# Thermal target motion and the energy defect of superposed collisions

**Question.** I add separately computed elastic momentum transfers for one projectile. With targets at rest, the kinetic-energy defect is a sum over pairs of transfers. What happens to it if the targets move, and how large is the change for P between two neighbouring Ge rows?

## Where rest enters

Conventions: the projectile has mass $M_1$ and velocity $\mathbf v_0$, and target $i$ has mass $m_i$. The vector $\mathbf q_i$ is the momentum given to target $i$, so the projectile loses it. The defect $\Delta K$ is final minus initial kinetic energy, with all interactions vanishing before and after. The motion is non-relativistic.

I keep two target velocities apart:

- $\mathbf w_i$ is the velocity assumed when the separate collision was computed.
- $\mathbf u_i$ is the velocity the atom has when the transfer is applied.

Energy conservation in the separate collision reads

$$
-\mathbf v_0\cdot\mathbf q_i+\frac{q_i^2}{2M_1}+\mathbf w_i\cdot\mathbf q_i+\frac{q_i^2}{2m_i}=0 .
$$

With $\mu_i=M_1m_i/(M_1+m_i)$ this is

$$
(\mathbf v_0-\mathbf w_i)\cdot\mathbf q_i=\frac{q_i^2}{2\mu_i}. \tag{1}
$$

Now I apply all transfers at once. The projectile ends with momentum $M_1\mathbf v_0-\sum_i\mathbf q_i$ and target $i$ with $m_i\mathbf u_i+\mathbf q_i$. Hence

$$
\Delta K=-\mathbf v_0\cdot\sum_i\mathbf q_i+\frac{1}{2M_1}\Big(\sum_i\mathbf q_i\Big)^2+\sum_i\Big(\mathbf u_i\cdot\mathbf q_i+\frac{q_i^2}{2m_i}\Big).
$$

The squared sum supplies the single terms $q_i^2/2M_1$ and the cross terms. Using (1) for the single terms leaves

$$
\Delta K=\frac{1}{M_1}\sum_{i<j}\mathbf q_i\cdot\mathbf q_j+\sum_i(\mathbf u_i-\mathbf w_i)\cdot\mathbf q_i. \tag{2}
$$

So rest enters through the second sum. Three cases follow:

1. $\mathbf u_i=\mathbf w_i=0$: the pair sum alone, with no explicit target mass.
2. $\mathbf u_i=\mathbf w_i\neq0$: the same pair sum, evaluated with transfers computed for the moving atoms.
3. $\mathbf w_i=0$, $\mathbf u_i\neq0$: transfers for resting atoms are applied to moving ones, and the defect gains $\sum_i\mathbf u_i\cdot\mathbf q_i$.

Case 3 is the one I estimate. At fixed transfers its correction is linear in the target velocities, with no higher term. It is present even for a single collision, where the pair sum is empty.

## Thermal average

I take the target velocities as independent of each other and of the transfers, with zero mean and variance $s^2$ per Cartesian component. The correction then averages to zero, and its root-mean-square value is

$$
\sigma=s\Big(\sum_i q_i^2\Big)^{1/2}. \tag{3}
$$

For $s$ I use a harmonic Debye model in which every atom has the same mass $M_2$ and the same share in the modes. The mean kinetic energy per component is half the mean mode energy, so $M_2s^2=k_BT_{\rm eff}$ with

$$
T_{\rm eff}=\frac{3\Theta}{2}\int_0^1 t^3\coth\!\Big(\frac{\Theta t}{2T}\Big)\,dt .
$$

The compiled Debye temperature of Ge is 373 K (M. Råsander, 2015). At 300 K the model gives $T_{\rm eff}$ = 323 K and $s$ = 192 m/s.

## Transfers between two rows

My model channel has one Ge atom at each side, directly opposite each other, at $x=\pm b$. The assumed row separation is $2b$ = 0.4 nm. The P ion moves along $z$ with energy $E_0$ = 50 keV. The pair potential is a screened Coulomb repulsion,

$$
V(r)=\frac{C}{r}e^{-r/a},\qquad C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},
$$

with $Z_1=15$, $Z_2=32$ and an assumed screening length $a$ = 0.025 nm.

To first order in $V$, I integrate the transverse force along a straight path at distance $d$ from a resting atom:

$$
q_x=\frac{g(d)}{v_0},\qquad g(d)=\frac{2C}{a}K_1\!\left(\frac da\right). \tag{4}
$$

Here $K_1$ is the modified Bessel function, and $g$ is an energy. Equation (1) with $\mathbf w_i=0$ then fixes the longitudinal part, $q_z\simeq q_x^2/(2\mu v_0)$ for $q_x\ll\mu v_0$. The largest $q_z/q_x$ in the cases below is 0.00492, and I keep the leading order in this ratio.

The two transverse transfers point in opposite directions, each away from the ion. For distances $d_1$ and $d_2$, with $g_i=g(d_i)$, the pair term and the thermal term are

$$
D=-\frac{g_1g_2}{2E_0},\qquad
\sigma=\frac{s}{v_0}\sqrt{g_1^2+g_2^2}. \tag{5}
$$

The negative sign of $D$ means that superposition removes kinetic energy here.

## Size

I displace the path by $x$ from the midline, so $d_1=b-x$ and $d_2=b+x$:

| $x$ (nm) | $D$ (meV) | $\sigma$ (meV) | $\sigma/\lvert D\rvert$ |
|---|---|---|---|
| 0 | −0.738 | 4.18 | 5.67 |
| 0.05 | −0.766 | 25.6 | 33.4 |
| 0.1 | −0.874 | 238 | 272 |

The first correction is larger than the original result in all three rows. Across the table $|D|$ changes by a factor of 1.18, whereas $\sigma$ changes by a factor of 56.8. The reason is visible in (5): the pair term contains the product of a strong and a weak transfer, while the thermal term follows the strong one.

Displacing the path in (5) from the midline towards one row gives the curves of $|D|$ and $\sigma$ plotted here, with $E_0$ = 50 keV, $T$ = 300 K, $2b$ = 0.4 nm and $a$ = 0.025 nm held fixed. The pair term stays nearly flat, while the thermal term lies above it throughout and climbs steeply as the ion nears the row.

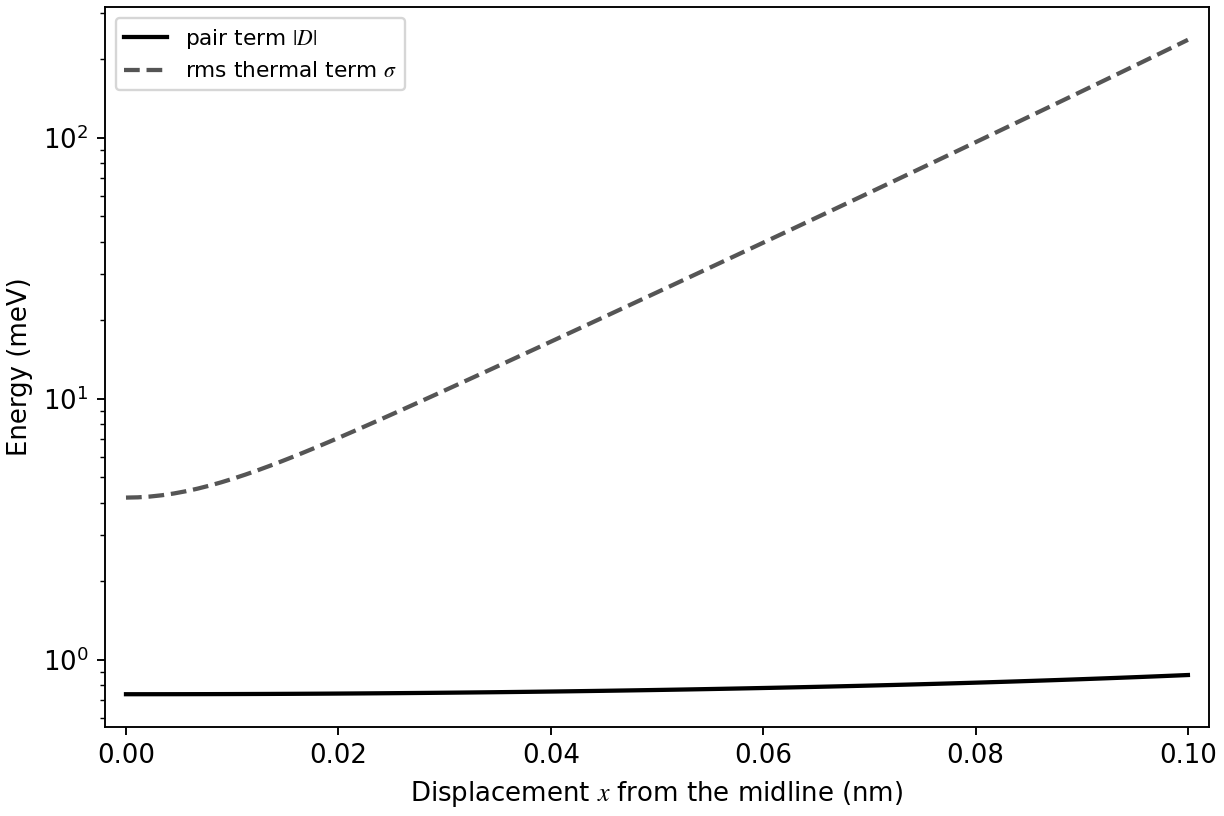

On the midline $g_1=g_2=g(b)$, and the ratio becomes

$$
\frac{\sigma}{|D|}=\frac{2s\sqrt{M_1E_0}}{g(b)}. \tag{6}
$$

It grows as $\sqrt{E_0}$. The two terms are equal at

$$
E_c=\frac{g(b)^2}{4M_1s^2},
$$

which is 1.56 keV in this model. Below $E_c$ the pair term is the larger one, within the same straight-path treatment.

## Along the channel

A single pair does not settle the accumulated error, because the two terms add differently. I follow $N$ successive pairs on the midline, hold $E_0$ and the transfers fixed, and give each new atom an independent thermal velocity. The pair terms add to $ND$. The thermal terms have zero mean and an rms sum $\sqrt N\,\sigma$. They match at

$$
N_c=\left(\frac{\sigma}{D}\right)^2,
$$

here 32.1 pairs. Beyond that number the systematic pair defect exceeds the rms thermal one, although for a single pair it is smaller than the rms thermal term.

My conclusion for the energy ledger: computing each transfer with $\mathbf w_i=\mathbf u_i$ removes the second sum in (2) event by event. The pair sum remains, and it needs its own correction.